# Stein exponent for donor spins: a wrong answer from a missed support condition

The relative entropy $D(\rho\|\sigma)$ is infinite when $\rho$ has weight outside the support of $\sigma$. The attempt in Section 2 overlooks this and is **wrong**. It finds a finite error exponent for two donor-spin states whose least type II error is zero from a finite number of copies on.

## 1. Model and conventions

Our model phosphorus donor is assumed to consist of a nuclear spin $1/2$ (double arrows) and an electron spin $1/2$ (single arrows). The basis states $i=1,\dots,4$ are $|{\Uparrow\uparrow}\rangle$, $|{\Uparrow\downarrow}\rangle$, $|{\Downarrow\uparrow}\rangle$, $|{\Downarrow\downarrow}\rangle$. The unpolarised state $u$ and the partly polarised state $\tau$ are

$$u=\tfrac14\mathbb 1,\qquad \tau=\operatorname{diag}(a,b,0,0),\qquad a=\frac{1+p}{2},\quad b=\frac{1-p}{2}.$$

In $\tau$ the nucleus is assumed to be fully polarised, while the electron has polarisation $0\le p<1$, with the assumed value $p$ = 0.95. All numbers below belong to this model. Logarithms are natural, and the support of a state is the span of its eigenvectors with nonzero eigenvalue.

We receive $n$ independent donors, either all in the state $\rho$ (null hypothesis) or all in the state $\sigma$ (alternative). Any joint measurement is allowed. A test is an operator $0\le T\le\mathbb 1$ for the outcome "accept the null hypothesis", with type I and type II errors

$$\alpha(T)=\operatorname{Tr}\rho^{\otimes n}(\mathbb 1-T),\qquad \beta(T)=\operatorname{Tr}\sigma^{\otimes n}T .$$

For fixed $\varepsilon\in(0,1)$, let $\beta_n$ be the least $\beta(T)$ among tests with $\alpha(T)\le\varepsilon$. The error exponent is the limit of $-\frac1n\ln\beta_n$, with $-\ln 0=+\infty$.

**Problem.** Take $\rho=u$ and $\sigma=\tau$, so that a type II error reports polarised donors as unpolarised. With $\varepsilon$ = 0.05, find the exponent and the number of donors that brings $\beta_n$ down to $\beta_*$ = 1 × 10⁻⁶.

## 2. The attempt (wrong)

**W1.** By the quantum Stein lemma the exponent is $D=\operatorname{Tr}\rho(\ln\rho-\ln\sigma)$, so we estimate $\beta_n\approx e^{-nD}$.

**W2.** Both states are diagonal, with entries $\rho_i$ and $\sigma_i$, so

$$D=\sum_{i=1}^{4}\rho_i\,(\ln\rho_i-\ln\sigma_i).$$

**W3.** "The states $i=3,4$ are empty in $\tau$. Empty states contribute nothing to an entropy, since $0\ln0=0$, so the sum stops at $i=2$."

**W4.** The two remaining terms give

$$D_{\rm w}=\frac14\ln\frac1{4a}+\frac14\ln\frac1{4b}=-\frac14\ln\!\left[4(1-p^2)\right]\qquad\text{(wrong)}.$$

**Wrong answer.** The exponent is $D_{\rm w}$ = 0.235 per donor. Rounding $\ln(1/\beta_*)/D_{\rm w}$ up gives 59 donors.

## 3. The symptom

**The exponent can be negative.** The test $T=\mathbb 1$ has $\alpha=0$ and $\beta=1$, so $\beta_n\le1$ and the exponent is at least zero. Yet $D_{\rm w}<0$ for every $p<\sqrt3/2$. At $p=0$ the attempt gives $D_{\rm w}=-\frac12\ln2$, and hence a "probability" $\beta_n\approx2^{n/2}$.

**Ignoring the nucleus appears to help.** At the assumed $p$ the value $D_{\rm w}$ is positive, but it fails a second check. Tracing out the nucleus leaves the electron states $\mathbb 1/2$ and $\operatorname{diag}(a,b)$. Neither has a zero eigenvalue, so their relative entropy needs no rule for empty states:

$$D_{\rm e}=\frac12\ln\frac1{2a}+\frac12\ln\frac1{2b}=-\frac12\ln(1-p^2).$$

Tests on the electrons are among the allowed tests on the donors, so the donor exponent is at least $D_{\rm e}$ = 1.16. The attempt violates this bound for every $p$, because

$$D_{\rm e}-D_{\rm w}=\frac14\ln\frac{4}{1-p^2}>0 .$$

## 4. The faulty line

The fault is in **W3**. The convention $0\ln0=0$ expresses the limit $y\ln y\to0$ as $y\to0^+$, in which the prefactor vanishes together with the argument of the logarithm. It removes terms with $\rho_i=0$. The terms dropped in W3 have $\rho_i=1/4$ and $\sigma_i=0$, so a fixed prefactor multiplies a divergent logarithm.

To follow the divergence, give the nucleus a probability $0<\delta<1$ of pointing down:

$$\tau_\delta=\operatorname{diag}\big((1-\delta)a,\ (1-\delta)b,\ \delta a,\ \delta b\big).$$

All four terms of W2 are now finite, and

$$D(u\|\tau_\delta)=\underbrace{-\tfrac14\ln\!\left[4(1-\delta)^2(1-p^2)\right]}_{i=1,2}\ \underbrace{-\,\tfrac14\ln\!\left[4\delta^2(1-p^2)\right]}_{i=3,4}
=-\tfrac12\ln\!\left[4\delta(1-\delta)(1-p^2)\right].$$

As $\delta\to0$, the part that was kept tends to $D_{\rm w}$, and the part that was dropped grows as $\frac12\ln(1/\delta)$. For the assumed values $\delta$ = 0.01 and $\delta$ = 0.0001, the full sum is 2.78 and 5.08, respectively.

The full sum climbs without bound as $\delta$ decreases, along a nearly straight line on the logarithmic $\delta$ axis of the figure, where it is drawn with its two parts at $p$ = 0.95. The whole rise comes from the terms $i=3,4$ that W3 drops. The kept terms level off at $D_{\rm w}$ = 0.235 and give no sign of the divergence.

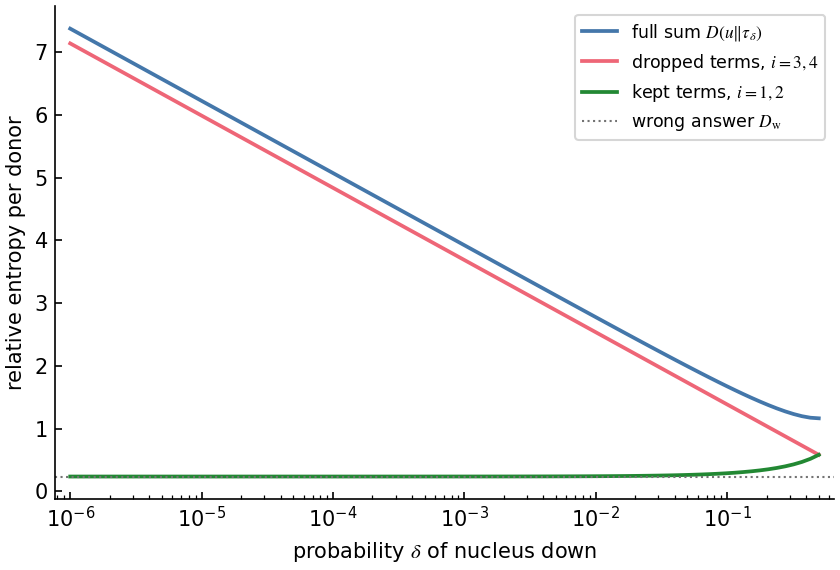

## 5. The mended derivation

Let $\rho$ and $\sigma$ act on a finite-dimensional space, let $P$ project onto the support of $\sigma$, and define

$$w=\operatorname{Tr}\rho P .$$

Since $1-w$ is the squared Hilbert–Schmidt norm of $\rho^{1/2}(\mathbb 1-P)$, we have $w=1$ if and only if $\operatorname{supp}\rho\subseteq\operatorname{supp}\sigma$. This is the **support condition**. With each logarithm taken on the support of its argument, the complete definition is

$$D(\rho\|\sigma)=\begin{cases}\operatorname{Tr}\rho(\ln\rho-\ln\sigma), & w=1,\\[2pt] +\infty, & w<1.\end{cases}\tag{1}$$

### The support condition fails

The operator $Q=P^{\otimes n}$ projects onto the support of $\sigma^{\otimes n}$. The test $T_0=\mathbb 1-Q$ therefore has

$$\beta(T_0)=0,\qquad \alpha(T_0)=\operatorname{Tr}\rho^{\otimes n}Q=w^n .$$

Conversely, suppose that $\beta(T)=0$. The positive operator $T^{1/2}\sigma^{\otimes n}T^{1/2}$ then has zero trace and vanishes, which gives $TQ=0$. Hence $T=(\mathbb 1-Q)T(\mathbb 1-Q)\le\mathbb 1-Q$, and $\alpha(T)\ge w^n$. Together these statements give

$$\beta_n=0\iff w^n\le\varepsilon .\tag{2}$$

For $w<1$ the right-hand condition holds for all sufficiently large $n$. The exponent is then $+\infty$, in agreement with (1). This argument does not require $\rho$ and $\sigma$ to commute.

### The support condition holds

Take commuting states, as in the donor model. A string $x$ of $n$ labels of their common eigenbasis has probability $\rho_x$ or $\sigma_x$, and both errors of a test are fixed by its diagonal elements $t_x=\langle x|T|x\rangle\in[0,1]$. Sums below run over labels and strings of nonzero probability under $\rho$.

By the support condition, $S_x=\ln(\rho_x/\sigma_x)$ is finite on these strings. Under the null hypothesis, whose probabilities we write as $\Pr$, it is a sum of $n$ independent, identically distributed terms, each with mean $D$ and variance

$$V=\sum_i\rho_i\left(\ln\frac{\rho_i}{\sigma_i}\right)^2-D^2 .$$

We assume $V>0$.

**Upper bound.** Accept the strings with $S_x\ge L$, for a threshold $L$. Each has $\sigma_x\le e^{-L}\rho_x$, so

$$\alpha=\Pr(S<L),\qquad \beta\le e^{-L}.\tag{3}$$

**Lower bound.** Any test with $\alpha\le\varepsilon$ satisfies

$$\beta\ \ge\sum_{S_x\le L}\sigma_xt_x\ \ge\ e^{-L}\sum_{S_x\le L}\rho_xt_x\ \ge\ e^{-L}\big[\Pr(S\le L)-\varepsilon\big].\tag{4}$$

Put $L=nD+z\sqrt{nV}$. By the central limit theorem, the probabilities in (3) and (4) tend to $\Phi(z)$, the standard normal distribution function. For $z<\Phi^{-1}(\varepsilon)$, the test in (3) meets the type I constraint at large $n$, so $-\ln\beta_n\ge L$. For $z>\Phi^{-1}(\varepsilon)$, the bracket in (4) tends to a positive constant, so $-\ln\beta_n\le L+O(1)$. Letting $z$ approach $\Phi^{-1}(\varepsilon)$ from both sides gives

$$-\ln\beta_n=nD+\sqrt{nV}\,\Phi^{-1}(\varepsilon)+o(\sqrt n).\tag{5}$$

Thus $-\frac1n\ln\beta_n\to D$ for every $\varepsilon\in(0,1)$, and the second term is negative for $\varepsilon<1/2$. The quantum Stein lemma and its second-order refinement, quoted here as theorems, extend (5) to noncommuting states in finite dimension with $w=1$ and $V=\operatorname{Tr}\rho(\ln\rho-\ln\sigma)^2-D^2>0$.

### The strong converse needs the same condition

For commuting states with $w=1$, the Rényi divergence of order $s>1$ is

$$D_s=\frac1{s-1}\ln\sum_i\rho_i^{\,s}\sigma_i^{\,1-s}.$$

The logarithm vanishes at $s=1$ and has derivative $D$ there, so $D_s\to D$ as $s\to1^+$. Apply Hölder's inequality with exponents $s$ and $s/(s-1)$, and use $t_x^{s/(s-1)}\le t_x$:

$$1-\alpha=\sum_x\Big(\rho_x\sigma_x^{-\frac{s-1}{s}}\Big)\Big(\sigma_x^{\frac{s-1}{s}}t_x\Big)\le\big(e^{nD_s}\beta\big)^{\frac{s-1}{s}}.\tag{6}$$

If $\beta\le e^{-nr}$ with $r>D$, choose $s>1$ such that $D_s<r$. Then (6) drives $1-\alpha$ to zero exponentially in $n$, which is the strong converse.

The factorisation in (6) divides by $\sigma_x$ wherever $\rho_x>0$. When $w<1$, the test $T_0$ has $1-\alpha=1-w^n>0$ and $\beta=0$, so no finite value of $D_s$ can satisfy (6).

## 6. The size of the error

For $\rho=u$ and $\sigma=\tau$, the projector is $P=\operatorname{diag}(1,1,0,0)$ and $w=1/2$. The test $T_0$ measures every nucleus and reports "unpolarised" if at least one points down. By (2), $\beta_n$ vanishes once $2^{-n}\le\varepsilon$. This first happens at $n$ = 5, where the type I error of $T_0$ is 0.03125.

To decide whether four donors reach $\beta_*$, we construct the best test for $n=4$. Strings with a nucleus down add nothing to $\beta$ and supply the acceptance probability $1-2^{-4}$ under $u$. The missing $2^{-4}-\varepsilon$ must come from strings with all nuclei up, each of probability $4^{-4}$. Their number, with a fraction standing for random acceptance, is $m=2^4-4^4\varepsilon$ = 3.2.

The least probable of these strings under $\tau$ is the one with all electrons down, of probability $b^4$, followed by four strings of probability $ab^3$. Since $1<m<5$,

$$\beta_4=b^4+(m-1)\,ab^3 .$$

This exceeds $\beta_*$. A test can ignore donors, so $\beta_n$ does not increase with $n$, and fewer than four donors also miss the target.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Exponent per donor | 0.235 | $+\infty$ |
| Least type II error, four donors | 0.390 | 3.39 × 10⁻⁵ |
| Least type II error, five donors | 0.308 | 0 |
| Donors needed to reach $\beta_*$ | 59 | 5 |

The attempt overestimates the number of donors by a factor of 11.8, and its error in the exponent is infinite.

## 7. The hypotheses exchanged

Now take $\rho=\tau$ and $\sigma=u$, with $0<p<1$. Here $P=\mathbb 1$ and $w=1$, and the terms $i=3,4$ do vanish, because $\rho_i=0$. Equation (5) applies with

$$D(\tau\|u)=a\ln4a+b\ln4b,\qquad V=ab\left(\ln\frac ab\right)^2 .$$

At the assumed polarisation, $D(\tau\|u)$ = 1.269 and $V$ = 0.327, while $\Phi^{-1}(\varepsilon)$ = −1.645.

Every string has probability $4^{-n}$ under $u$, so the best test accepts strings in order of decreasing probability under $\tau$. These have all nuclei up and an increasing number $k$ of electrons down. Therefore

$$\beta_n=4^{-n}\left[\sum_{k<K}\binom nk+\gamma\binom nK\right],\tag{7}$$

where the integer $K$ and the fraction $0<\gamma\le1$ are fixed by

$$\sum_{k<K}\binom nk a^{n-k}b^k+\gamma\binom nK a^{n-K}b^K=1-\varepsilon .$$

| $n$ | $-\frac1n\ln\beta_n$ from (7) | $D+\sqrt{V/n}\,\Phi^{-1}(\varepsilon)$ | $D$ |
|---|---|---|---|
| 200 | 1.216 | 1.203 | 1.269 |
| 2000 | 1.250 | 1.248 | 1.269 |

At both sizes the two-term expansion lies closer to (7) than $D$ does. The two zero eigenvalues of $\tau$ leave the exponent finite when $\tau$ is the null hypothesis, and make it infinite when $\tau$ is the alternative to $u$.